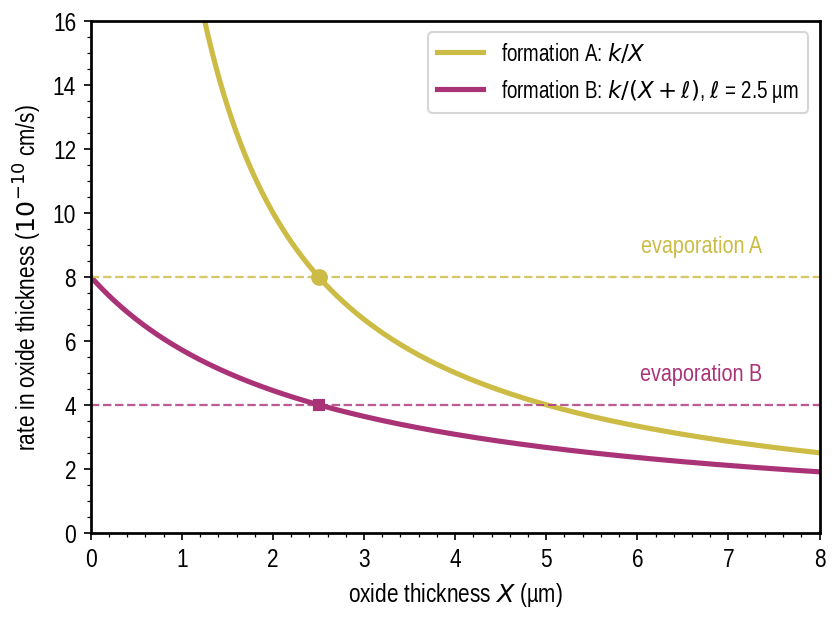

Consider a model of a flat, dense oxide scale that grows by diffusion while its outer surface evaporates. With a fixed chemical-potential difference across it, the flux varies inversely with the resistance. If the scale is the only resistance, oxide forms at a rate $k/X$, where $X$ is its thickness and $k$ the growth constant. This is the yellow curve, which rises without bound towards a bare surface.

Now put a linear interface reaction in series, equivalent to an extra oxide thickness $\ell$. The rate becomes $k/(X+\ell)$: the same curve moved left by $\ell$, so the magenta curve meets the left axis at a finite height.

Evaporation at a rate $v$ doesn't depend on what lies beneath the surface, hence the horizontal lines. Where formation equals evaporation, the thickness is steady. It is also stable, because a thinner scale forms oxide faster and a thicker one more slowly.

The circle and the square lie on one vertical line, so the two mechanisms give the same steady thickness. Measuring $v$ as well would separate these two cases, but not the mechanisms in general: diffusion alone with half the $k$ would also pass through the square.

So change $v$ and watch the thickness respond. Starting from the square, double the evaporation rate at fixed temperature and oxygen activity, keeping $k$ and $\ell$ constant. Check the factor of two by the mass loss of a pellet of the same oxide.

- **Diffusion alone:** $X=k/v$, so the steady thickness halves, whatever the value of $k$.
- **Diffusion plus interface:** $X=k/v-\ell$. Follow the magenta curve up to the upper dashed line to find how much scale survives.

The final approach in the second case has the time constant

$$\frac{k}{v^2}=\frac{2.0\times10^{-13}}{(8.0\times10^{-10})^2}\ \mathrm{s}\approx 87\ \mathrm{h}.$$

Plan for several hundred hours, with thickness measured at intervals. A plateau at half the original thickness supports diffusion alone; continued thinning below it supports the interface resistance.